\section*{The free-energy functional of the Usadel theory}

Consider a metal with an isotropic parabolic band, density of states $N_0$ per spin at the Fermi level, Fermi velocity $v_F$ and elastic mean free path $\ell$. Define the scattering energy $\Gamma=\hbar v_F/2\ell$, the diffusion constant $D=v_F\ell/3$ and the normal conductivity $\sigma=2e^2N_0D$. Units are SI, the electron charge is $-e$, and free energies are taken at fixed chemical potential. The singlet pair potential is $\Delta=|\Delta|e^{i\varphi}$. Matsubara frequencies are written as energies, $\omega=\pi k_BT(2n+1)$. To each $\omega>0$ belong two real fields $\theta(\mathbf r)$ and $\chi(\mathbf r)$, whose frequency index is suppressed. With the vector potential $\mathbf A$ they define
\begin{equation}\label{Q}
Q=\begin{pmatrix}\cos\theta&e^{i\chi}\sin\theta\\ e^{-i\chi}\sin\theta&-\cos\theta\end{pmatrix},\qquad \mathbf q=\nabla\chi+\frac{2e}{\hbar}\mathbf A .
\end{equation}

\textbf{Result.} In the dirty limit, whose premises are listed after the derivations, the free energy relative to the normal state at the same $\mathbf A$ is the stationary value, with respect to all $\theta$ and $\chi$, of
\begin{equation}\label{F}
\begin{split}
F=\int d^3r\,N_0\Big\{&|\Delta|^2\ln\frac{T}{T_c}+2\pi k_BT\sum_{\omega>0}\Big[\frac{|\Delta|^2}{\omega}+2\omega(1-\cos\theta)\\
&-2|\Delta|\sin\theta\cos(\chi-\varphi)+\frac{\hbar D}{2}\big((\nabla\theta)^2+q^2\sin^2\theta\big)\Big]\Big\}.
\end{split}
\end{equation}
Here $T_c$ is the bulk transition temperature, and the energy of the magnetic field is to be added separately. In a metal without pairing interaction the terms containing $\Delta$ are absent. At an interface $Q$ is taken to be continuous, and neither interfaces nor surfaces carry an energy of their own.

\textbf{Field equations.} Variation of $\theta$, $\chi$, $\Delta^*$ and $\mathbf A$ gives the two Usadel equations, the gap equation and the current density:
\begin{align}
\frac{\hbar D}{2}\big(\nabla^2\theta-q^2\sin\theta\cos\theta\big)&=\omega\sin\theta-|\Delta|\cos\theta\cos(\chi-\varphi),\label{th}\\
\hbar D\,\nabla\cdot(\mathbf q\sin^2\theta)&=2|\Delta|\sin\theta\sin(\chi-\varphi),\label{ch}\\
\Delta\ln\frac{T}{T_c}&=2\pi k_BT\sum_{\omega>0}\Big(e^{i\chi}\sin\theta-\frac{\Delta}{\omega}\Big),\label{gap}\\
\mathbf j=-\frac{\delta F}{\delta\mathbf A}&=-\frac{2\pi\sigma k_BT}{e}\sum_{\omega>0}\mathbf q\sin^2\theta .\label{j}
\end{align}
A common phase $\chi=\varphi$ solves \eqref{ch} when $\nabla\cdot(\mathbf q\sin^2\theta)=0$ at every frequency. The coupling term in \eqref{F} is then $-2|\Delta|\sin\theta$.

\textbf{Limits.} The uniform state at $T=0$ has the free-energy density $-N_0\Delta_0^2/2$, where $\Delta_0=\pi e^{-\gamma}k_BT_c$ and $\gamma$ is Euler's constant. Near $T_c$ the functional reduces to the dirty Ginzburg--Landau form
\begin{equation}\label{GL}
F=\int d^3r\,N_0\Big\{\frac{T-T_c}{T_c}|\Delta|^2+\frac{7\zeta(3)|\Delta|^4}{16\pi^2(k_BT_c)^2}+\frac{\pi\hbar D}{8k_BT_c}\Big|\Big(\nabla+\frac{2ie}{\hbar}\mathbf A\Big)\Delta\Big|^2\Big\}.
\end{equation}

\textbf{Normal layer in a field.} For a thick, strongly screening normal layer on a superconductor, the model of Cu on Nb defined in the last section, the functional gives a first-order transition at the parallel field \eqref{Hb}.

\section*{Common starting point}

Let $V$ be the local attraction, $U(\mathbf r)$ the impurity potential and $\varepsilon(\mathbf p)$ the band energy measured from the Fermi level. The Bogoliubov--de Gennes Hamiltonian is
\begin{equation}
\mathcal H=\begin{pmatrix}\varepsilon(\mathbf p+e\mathbf A)+U&\Delta\\ \Delta^*&-\varepsilon(\mathbf p-e\mathbf A)-U\end{pmatrix}.
\end{equation}
Up to a term independent of $\Delta$, the mean-field free energy is $\int d^3r\,|\Delta|^2/V$ minus $k_BT\,\mathrm{Tr}\ln(i\omega-\mathcal H)$ summed over frequencies of both signs. Here Tr runs over positions and the $2\times2$ matrix indices; tr denotes the matrix trace alone. Multiply $i\omega-\mathcal H$ from the left by the Pauli matrix $\tau_3$ and transform it with the constant unitary matrix $\mathrm{diag}(e^{-i\pi/4},e^{i\pi/4})$. The determinant changes by a constant factor at most, and the operator becomes the inverse Gor'kov propagator
\begin{equation}
G^{-1}=iM-\varepsilon(\mathbf p+e\mathbf A\tau_3)-U,\qquad M=\omega\tau_3+\hat\Delta,\qquad \hat\Delta=\begin{pmatrix}0&\Delta\\ \Delta^*&0\end{pmatrix}.
\end{equation}
Opposite frequencies give complex conjugate determinants. With a cutoff $\omega_c$ on the sum,
\begin{equation}\label{Om}
\Omega=\int d^3r\,\frac{|\Delta|^2}{V}-2k_BT\,\mathrm{Re}\sum_{0<\omega<\omega_c}\mathrm{Tr}\ln G^{-1}.
\end{equation}
Both derivations show that the impurity average of $\Omega(\Delta)-\Omega(0)$ is the stationary value of
\begin{equation}\label{FQ}
F=\int d^3r\Big\{\frac{|\Delta|^2}{V}+2\pi N_0k_BT\sum_{0<\omega<\omega_c}\mathrm{tr}\Big[\omega-MQ+\frac{\hbar D}{4}(\tilde\nabla Q)^2\Big]\Big\},
\end{equation}
where $\tilde\nabla Q=\nabla Q+(ie/\hbar)\mathbf A[\tau_3,Q]$. This covariant derivative obeys the product rule and can be integrated by parts under the trace.

Equation \eqref{FQ} is \eqref{F} in matrix form. Indeed, \eqref{Q} is the general traceless Hermitian matrix with $Q^2=1$, and it gives
\begin{equation}
\mathrm{tr}\,MQ=2\omega\cos\theta+2|\Delta|\sin\theta\cos(\chi-\varphi),\qquad \mathrm{tr}(\tilde\nabla Q)^2=2(\nabla\theta)^2+2q^2\sin^2\theta .
\end{equation}
For $\omega_c\gg k_BT$ the sum $2\pi k_BT\sum1/\omega$ equals $\ln(2e^\gamma\omega_c/\pi k_BT)$. The BCS relation $1/N_0V=\ln(2e^\gamma\omega_c/\pi k_BT_c)$ therefore reads
\begin{equation}\label{V}
\frac{1}{N_0V}=\ln\frac{T}{T_c}+2\pi k_BT\sum_{0<\omega<\omega_c}\frac1\omega .
\end{equation}
Inserting these relations in \eqref{FQ} yields \eqref{F}. For smooth $\Delta$ and large $\omega$ the stationary fields are $\theta\simeq|\Delta|/\omega$ and $\chi\simeq\varphi$. The terms of order $1/\omega$ in the square bracket of \eqref{F} then cancel, and the cutoff can be removed.

\section*{First derivation: transport equation and thermodynamic integration}

This route finds the propagator from a transport equation and then integrates the derivative of the free energy as the pair potential is switched on.

\textbf{Diffusion limit.} Let $g(\mathbf r,\hat{\mathbf k})$ be the impurity-averaged propagator, integrated over $\varepsilon$ and multiplied by $i/\pi$, for the direction $\hat{\mathbf k}$ on the Fermi surface. With angle brackets for the average over directions, $G(\mathbf r,\mathbf r)=-i\pi N_0\langle g\rangle$. For isotropic Born scattering and fields that vary slowly on the scale of the Fermi wavelength, $g$ obeys the Eilenberger equation
\begin{equation}\label{Eil}
\hbar v_F\,\hat{\mathbf k}\cdot\tilde\nabla g+\big[M+\Gamma\langle g\rangle,\,g\big]=0,\qquad g^2=1 .
\end{equation}
When $\Gamma$ is the largest energy in this equation, $g$ is nearly isotropic. Write $g=Q+\hat{\mathbf k}\cdot\mathbf g_1$ and work to first order in $\mathbf g_1$. The normalisation gives $Q^2=1$ and $Q\mathbf g_1=-\mathbf g_1Q$. In the part of \eqref{Eil} that is odd in $\hat{\mathbf k}$, drop $M$ beside $\Gamma Q$. What remains is $\hbar v_F\tilde\nabla Q+2\Gamma Q\mathbf g_1=0$, so that
\begin{equation}
\mathbf g_1=-\ell\,Q\tilde\nabla Q .
\end{equation}
The average of \eqref{Eil} over directions contains no scattering term, because $\langle g\rangle$ commutes with itself. It reads $(\hbar v_F/3)\tilde\nabla\cdot\mathbf g_1+[M,Q]=0$, which is the matrix Usadel equation
\begin{equation}\label{Us}
\hbar D\,\tilde\nabla\cdot(Q\tilde\nabla Q)=[M,Q].
\end{equation}
As boundary conditions take $Q$ and the normal component of $N_0D\tilde\nabla Q$ to be continuous at an interface, and let that component vanish at a free surface.

\textbf{Switching on the pair potential.} At fixed $\mathbf A$ replace $\hat\Delta$ by $s\hat\Delta$ in $M$, and let $s$ run from 0 to 1. Follow the solution of \eqref{Us} of the form \eqref{Q} that starts from the normal state $Q=\tau_3$. A dot denotes $d/ds$. Since the derivative of $\mathrm{Tr}\ln G^{-1}$ is $\mathrm{Tr}(G\,i\hat\Delta)$, the second term of \eqref{Om}, called $\Omega_e$, changes at the rate
\begin{equation}\label{HF}
\dot\Omega_e=-2\pi k_BT\sum_{0<\omega<\omega_c}\int d^3r\,N_0\,\mathrm{tr}(\hat\Delta Q).
\end{equation}

To integrate this, multiply \eqref{Us} by $Q\dot Q$ and take the trace. Differentiating $Q^2=1$ gives $Q\dot QQ=-\dot Q$ and $\mathrm{tr}\,Q\dot Q=0$. The right side becomes
\begin{equation}
\mathrm{tr}\big([M,Q]Q\dot Q\big)=2\,\mathrm{tr}(M\dot Q).
\end{equation}
On the left, $\tilde\nabla\cdot(Q\tilde\nabla Q)=(\tilde\nabla Q)^2+Q\tilde\nabla^2Q$. The square of a traceless $2\times2$ matrix is a multiple of the unit matrix, so the first term drops out of the trace. The second gives $-\hbar D\,\mathrm{tr}(\dot Q\,\tilde\nabla^2Q)$. Multiply by $N_0$ and integrate by parts. The boundary conditions remove the surface terms, leaving
\begin{equation}\label{id}
\int d^3r\,N_0\,\mathrm{tr}(M\dot Q)=\frac{d}{ds}\int d^3r\,N_0\frac{\hbar D}{4}\mathrm{tr}(\tilde\nabla Q)^2 .
\end{equation}
Because $\dot M=\hat\Delta$, the product rule gives $\mathrm{tr}(\hat\Delta Q)=d\,\mathrm{tr}(MQ)/ds-\mathrm{tr}(M\dot Q)$. With \eqref{id}, the rate \eqref{HF} is a total derivative:
\begin{equation}
\dot\Omega_e=2\pi k_BT\,\frac{d}{ds}\sum_{0<\omega<\omega_c}\int d^3r\,N_0\,\mathrm{tr}\Big[-MQ+\frac{\hbar D}{4}(\tilde\nabla Q)^2\Big].
\end{equation}
At $s=0$ the matrix in square brackets is $-\omega$ times the unit matrix. Integration from 0 to 1 and addition of $\int d^3r\,|\Delta|^2/V$ give \eqref{FQ}.

The steps leading to \eqref{id} hold with $\dot Q$ replaced by any variation that preserves $Q^2=1$ and the continuity of $Q$. In that form \eqref{id} states that \eqref{FQ} is stationary at a solution of \eqref{Us}, which completes the first derivation.

\section*{Second derivation: gradient expansion of the determinant}

This route expands the logarithm in \eqref{Om} and uses no transport equation.

\textbf{Stationary functional.} Let $U$ be Gaussian, with zero mean and correlator $(\Gamma/\pi N_0)\,\delta(\mathbf r-\mathbf r')$. In the self-consistent Born approximation $U$ is replaced by the self-energy $(\Gamma/\pi N_0)G(\mathbf r,\mathbf r)$. Write this self-energy as $-i\Gamma Q$, with no constraint on $Q$ as yet, and define for each frequency
\begin{equation}\label{Phi}
\Phi[Q]=-\mathrm{Tr}\ln\big[iM+i\Gamma Q-\varepsilon(\mathbf p+e\mathbf A\tau_3)\big]+\frac{\pi N_0\Gamma}{2}\int d^3r\,\mathrm{tr}\,Q^2 .
\end{equation}
Its variation vanishes when $Q=iG(\mathbf r,\mathbf r)/\pi N_0$, which is the Born self-consistency condition. At such a point a change of $\Delta$ alters $\Phi$ by $-\mathrm{Tr}(G\,i\,\delta\hat\Delta)$, as it alters the averaged $-\mathrm{Tr}\ln G^{-1}$. The stationary value of $\Phi$ can thus replace that term in \eqref{Om}, up to a constant independent of $\Delta$.

\textbf{Leading order.} Momentum integrals become $N_0\int d\varepsilon$, taken symmetrically about the Fermi level; the remainder of the self-energy is absorbed in the chemical potential. For real $k\ne0$,
\begin{equation}\label{sg}
\int\frac{d\varepsilon}{ik-\varepsilon}=-i\pi\,\mathrm{sign}\,k .
\end{equation}
Take $M=0$, $\mathbf A=0$ and a uniform Hermitian $Q$ with eigenvalues $Q_1,Q_2$. Integrating \eqref{sg} over $k$ shows that the density of $\Phi$ is, up to a constant,
\begin{equation}
\pi N_0\Gamma\sum_{j=1,2}\Big(\frac12Q_j^2-|Q_j|\Big).
\end{equation}
Its minima lie at $Q_j=\pm1$. The family of minima containing the normal state is $Q=R\tau_3R^\dagger$ with $R$ unitary, which is \eqref{Q}, and all its members have the same $\Phi$. The eigenvalues are held with the stiffness $\pi N_0\Gamma$. A perturbation of energy scale $\eta\ll\Gamma$ shifts them by at most order $\eta/\Gamma$, and this shift changes the density of $\Phi$ by order $N_0\eta^2/\Gamma$. To first order in $M$ and in $\hbar D(\tilde\nabla Q)^2$ one may therefore keep $Q^2=1$ and add the two contributions.

\textbf{Term linear in $M$.} By \eqref{sg} the unperturbed local propagator is $-i\pi N_0Q$. The first-order change of the logarithm is then
\begin{equation}\label{PM}
\Phi_M=-\mathrm{Tr}(G\,iM)=-\pi N_0\int d^3r\,\mathrm{tr}(MQ).
\end{equation}

\textbf{Gradient term.} Set $M=0$ and transform the operator in \eqref{Phi} with $R(\mathbf r)$. It becomes $i\Gamma\tau_3-\varepsilon(\mathbf p+\mathbf a)$, with the Hermitian matrix field
\begin{equation}
\mathbf a=-i\hbar R^\dagger\nabla R+e\mathbf A\,R^\dagger\tau_3R .
\end{equation}
Since $R^\dagger(\tilde\nabla Q)R=(i/\hbar)[\mathbf a,\tau_3]$, its off-diagonal element satisfies
\begin{equation}\label{a}
\mathrm{tr}(\tilde\nabla Q)^2=\frac{8}{\hbar^2}|\mathbf a_{12}|^2 .
\end{equation}
The field $\mathbf a$ is itself of first order in gradients, so it may be treated as constant in a calculation to second order. With band mass $m$ and $\mathbf v=\mathbf p/m$, the perturbation is $W=\mathbf v\cdot\mathbf a+\mathbf a^2/2m$. The unperturbed propagator is $G_0=\mathrm{diag}(G_+,G_-)$, with $G_\pm=1/(\pm i\Gamma-\varepsilon)$, and $\Phi$ changes by $\mathrm{Tr}\,G_0W+\frac12\mathrm{Tr}(G_0W)^2$.

The term linear in $\mathbf v$ vanishes on averaging over directions. Regularise $\int_p=\int d^3p/(2\pi\hbar)^3$ so that a constant shift of $\mathbf p$ leaves it unchanged, as gauge invariance requires. Partial integration with $\partial G_\pm/\partial\mathbf p=\mathbf vG_\pm^2$ then turns $\int_p\mathrm{tr}(G_0\mathbf a^2)/2m$ into $-\frac12\int_p\mathrm{tr}[G_0^2(\mathbf v\cdot\mathbf a)^2]$. The second-order density is
\begin{equation}
\frac12\int_p\mathrm{tr}\big[(G_0\,\mathbf v\cdot\mathbf a)^2-G_0^2(\mathbf v\cdot\mathbf a)^2\big]=-\frac12\int_p(G_+-G_-)^2\,|\mathbf v\cdot\mathbf a_{12}|^2 ,
\end{equation}
in which the diagonal elements of $\mathbf a$ have cancelled. Now $G_+-G_-=-2i\Gamma/(\varepsilon^2+\Gamma^2)$, and the average over directions supplies $v_F^2/3$. The density equals
\begin{equation}
\frac{N_0v_F^2}{6}|\mathbf a_{12}|^2\int\frac{4\Gamma^2\,d\varepsilon}{(\varepsilon^2+\Gamma^2)^2}=\frac{\pi N_0v_F^2}{3\Gamma}|\mathbf a_{12}|^2=\pi N_0\frac{\hbar D}{4}\mathrm{tr}(\tilde\nabla Q)^2 ,
\end{equation}
where the last step uses \eqref{a} and $v_F^2/3\Gamma=2D/\hbar$.

Add \eqref{PM} and subtract the normal-state value, for which $\Delta=0$, $Q=\tau_3$ and $\tilde\nabla Q=0$. The difference is $\pi N_0\int d^3r\,\mathrm{tr}[\omega-MQ+(\hbar D/4)(\tilde\nabla Q)^2]$. Multiplying by $2k_BT$, summing over frequencies and adding $\int d^3r\,|\Delta|^2/V$ gives \eqref{FQ} again.

\section*{What each route assumes}

Both routes assume a static singlet pair potential treated in mean-field theory, no coupling to the spin, and short-range impurities treated in the self-consistent Born approximation. Both use the ordering
\begin{equation}
k_BT,\ k_BT_c,\ |\Delta|,\ \hbar D/L_0^2\ \ll\ \omega_c\ \ll\ \Gamma\ \ll\ E_F ,
\end{equation}
where $E_F$ is the Fermi energy and $L_0$ is the shortest among $1/q$ and the lengths over which the fields vary. Since $\hbar D=2\Gamma\ell^2/3$, this ordering implies $\ell\ll L_0$. Neither route expands in $\theta$ or in $|\Delta|/k_BT$.

The first route takes as premises the Eilenberger equation with its normalisation, the truncation after the first angular harmonic, and the boundary conditions. It also requires a differentiable family of solutions joining the normal state to the state considered. It yields the value of $F$ at solutions of the Usadel equation and shows that $F$ is stationary there.

The second route takes as premises the Born functional \eqref{Phi}, a gauge-invariant regularisation, and the family of minima that contains $\tau_3$. It needs no path of solutions and yields the functional for every slowly varying $Q$ of the form \eqref{Q}. The normalisation and the Usadel equation are among its consequences. It is a bulk expansion, so the continuity of $Q$ and the absence of an interface energy are added premises. The conditions on $N_0D\tilde\nabla Q$ then follow from stationarity.

\section*{Proof of the field equations and limits}

The square bracket of \eqref{F} has the $\theta$ derivative $2\omega\sin\theta-2|\Delta|\cos\theta\cos(\chi-\varphi)+\hbar Dq^2\sin\theta\cos\theta$ and the $\nabla\theta$ derivative $\hbar D\nabla\theta$. The Euler--Lagrange equation is \eqref{th}. The derivatives with respect to $\chi$ and $\mathbf q$ are $2|\Delta|\sin\theta\sin(\chi-\varphi)$ and $\hbar D\mathbf q\sin^2\theta$, which give \eqref{ch}. The latter derivative, with $\delta\mathbf q=2e\,\delta\mathbf A/\hbar$, also gives \eqref{j}. Writing the coupling term as $-\sin\theta\,(\Delta^*e^{i\chi}+\Delta e^{-i\chi})$ and varying $\Delta^*$ gives \eqref{gap}.

In a uniform state with $q=0$ the solution is $\chi=\varphi$ and $\tan\theta=|\Delta|/\omega$. The trace in \eqref{FQ} is then $2\omega-2\sqrt{\omega^2+|\Delta|^2}$. At $T=0$ the sum $2\pi k_BT\sum$ becomes an integral, and for $\omega_c\gg|\Delta|$ the density is
\begin{equation}
\frac{|\Delta|^2}{V}+2N_0\int_0^{\omega_c}\big(\omega-\sqrt{\omega^2+|\Delta|^2}\big)d\omega=N_0|\Delta|^2\Big(\ln\frac{|\Delta|}{\Delta_0}-\frac12\Big),
\end{equation}
with $\Delta_0=2\omega_ce^{-1/N_0V}=\pi e^{-\gamma}k_BT_c$. The minimum lies at $|\Delta|=\Delta_0$ and equals $-N_0\Delta_0^2/2$.

Near $T_c$ take $|\Delta|$ and $\hbar D/L_0^2$ small compared with $k_BT_c$. By stationarity, the gradient term may be evaluated to first order on the uniform solution, where $\theta\simeq|\Delta|/\omega$. The square bracket of \eqref{F} becomes
\begin{equation}
\frac{|\Delta|^4}{4\omega^3}+\frac{\hbar D}{2\omega^2}\Big|\Big(\nabla+\frac{2ie}{\hbar}\mathbf A\Big)\Delta\Big|^2 .
\end{equation}
The sums $\sum_{n\ge0}(2n+1)^{-3}=7\zeta(3)/8$ and $\sum_{n\ge0}(2n+1)^{-2}=\pi^2/8$, with $\ln(T/T_c)\simeq(T-T_c)/T_c$, give \eqref{GL}.

\section*{First-order transition of the Cu layer in a Nb--Cu bilayer}

Model the Cu as a layer $0<x<d$ with $\Delta=0$ and a free surface at $x=d$. Model the Nb as a rigid reservoir that fixes $\mathbf A=0$, $\chi=0$ and $\theta$ at $x=0$. Its gap is assumed large compared with $\omega_0=\pi k_BT$, so that $\theta(0)=\pi/2$ at this frequency. For an applied field $H$ parallel to the layer take $\mathbf A=A(x)\hat{\mathbf y}$ and $\chi=0$, which satisfies \eqref{ch}. The potential per unit area to be minimised at fixed $H$ is
\begin{equation}\label{Gi}
\begin{split}
\mathcal G=\int_0^d dx\Big\{&2\pi N_0k_BT\sum_{\omega>0}\Big[2\omega(1-\cos\theta)+\frac{\hbar D}{2}(\partial_x\theta)^2\Big]\\
&+\frac{A^2}{2\mu_0\kappa^2\xi^2}\sum_{\omega>0}\sin^2\theta+\frac{(\partial_xA-\mu_0H)^2}{2\mu_0}\Big\},
\end{split}
\end{equation}
where $\xi=\sqrt{\hbar D/2\omega_0}$ and $\kappa=(2\mu_0\sigma D)^{-1/2}$. Take first the limit $\kappa\to0$ at fixed $L=d/\xi$, and then the leading order for $L\gg1$.

As $\kappa\to0$, the second term forces $A\sin\theta\to0$. A region with $\theta\ne0$ that is cut off from the Nb adds a positive energy, so two states compete. In state I the field is expelled from the whole layer, and $\partial_x\theta=0$ at $x=d$. In state II it is expelled from $x<u\xi$, while $\theta=0$ and $\partial_xA=\mu_0H$ for $u\xi\le x\le d$. In each state the field energy is $\mu_0H^2/2$ times the screened thickness.

The angle of frequency index $n$ decays over the length $\xi/\sqrt{2n+1}$, so $\omega_0$ gives the leading dependence on that thickness. With primes for derivatives in $z=x/\xi$, its energy on an interval of length $u$ is
\begin{equation}
f(u)=E_0\int_0^u\big[\theta'^2+2(1-\cos\theta)\big]dz,\qquad E_0=2N_0\omega_0^2\xi .
\end{equation}
The Euler--Lagrange equation $\theta''=\sin\theta$ has the first integral $C=\theta'^2-2(1-\cos\theta)$. Moving the end point changes the stationary value at the rate $df/du=-E_0C$, for a free end and for an end with $\theta=0$ alike. On a half-line $\tan(\theta/4)=e^{-z}\tan(\pi/8)$, with the tail $be^{-z}$ and $b=4\tan(\pi/8)$. For $u\gg1$ the solution near the end is therefore $b(e^{-z}\pm e^{z-2u})$, the upper sign belonging to the free end. This gives $C=\mp4b^2e^{-2u}$ and $f(u)=f(\infty)\mp2E_0b^2e^{-2u}$. Apart from a common constant,
\begin{equation}
\mathcal G_{\rm I}=-2E_0b^2e^{-2L}+\tfrac12\mu_0H^2\xi L,\qquad \mathcal G_{\rm II}=2E_0b^2e^{-2u}+\tfrac12\mu_0H^2\xi u .
\end{equation}
The minimum of $\mathcal G_{\rm II}$ over $u$ lies at $\mu_0H^2\xi=8E_0b^2e^{-2u}$. With $y=2(L-u)$, the condition $\mathcal G_{\rm I}=\mathcal G_{\rm II}$ then becomes $y=1+e^{-y}$, whose root is $y=1.28$. The transition field is
\begin{equation}\label{Hb}
\mu_0H_b=4\pi b\,k_BT\sqrt{\mu_0N_0}\;e^{y/2-d/\xi}.
\end{equation}
The difference $\mathcal G_{\rm II}-\mathcal G_{\rm I}$ has the slope $-\mu_0H\xi(L-u)$ in $H$, which is negative at the crossing. The transition is thus of first order: the screened thickness drops by $y\xi/2$, and the mean magnetisation jumps from $-H_b$ to $-H_b(1-y\xi/2d)$.

Take a model layer with the assumed parameters $N_0=10$ eV$^{-1}$nm$^{-3}$, $D=0.5$ m$^2$/s and $v_F=1500$ km/s, of thickness $d=120$ $\mu$m, at $T=0.5$ mK. Then $\ell=1$ $\mu$m, $\xi=34.9$ $\mu$m, $\kappa=0.0223$ and $L=3.44$. In state I the surface angle is $\theta(d)=2be^{-L}$, and the screening length there is $\kappa\xi/\theta(d)=7.33$ $\mu$m, which lies between $\ell$ and $\xi$. Evaluated with these parameters, the formulas of the limit $\kappa\to0$, $L\gg1$ give $\mu_0H_b=2.4$ $\mu$T for the transition field \eqref{Hb}, a drop $y\xi/2$ in screened thickness of 22 $\mu$m, and a fractional loss $y\xi/2d$ of 0.19 in the magnitude of the magnetisation. These limiting values include no corrections for finite $\kappa$ or $L$.

The mean magnetisation $\mathcal M$ of this layer, calculated from the same limiting formulas, is plotted as $-\mu_0\mathcal M$ against the applied field for $d=120$ $\mu$m and $T=0.5$ mK. It follows the line of complete screening, $\mathcal M=-H$, up to $\mu_0H_b=2.4$ $\mu$T, where its magnitude drops abruptly by the fraction 0.19. Above the transition $\mathcal M=-Hu/L$ with $u=L-y/2-\ln(H/H_b)$, so the curve falls further below that line as the screened region shrinks towards the Nb.

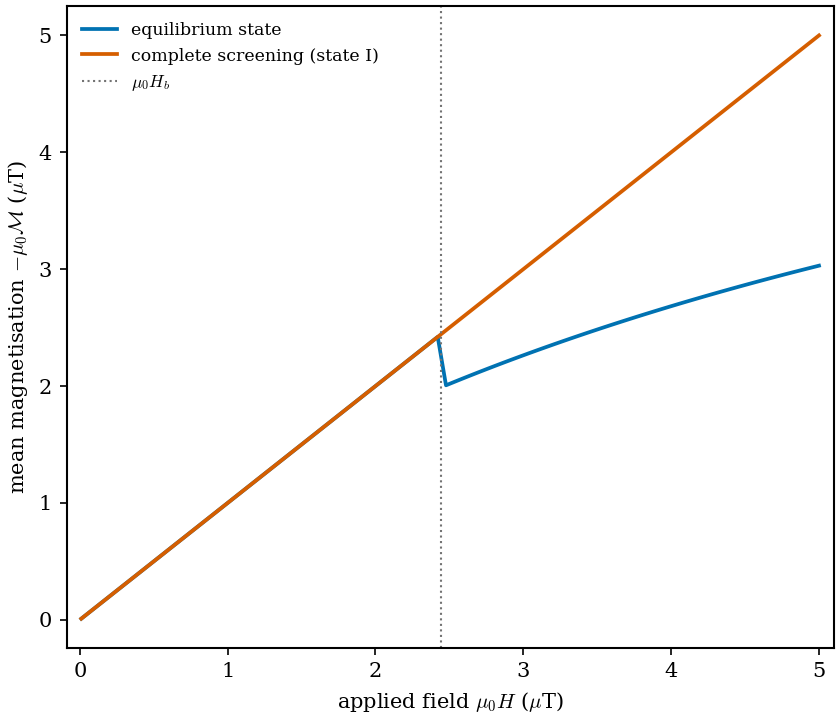

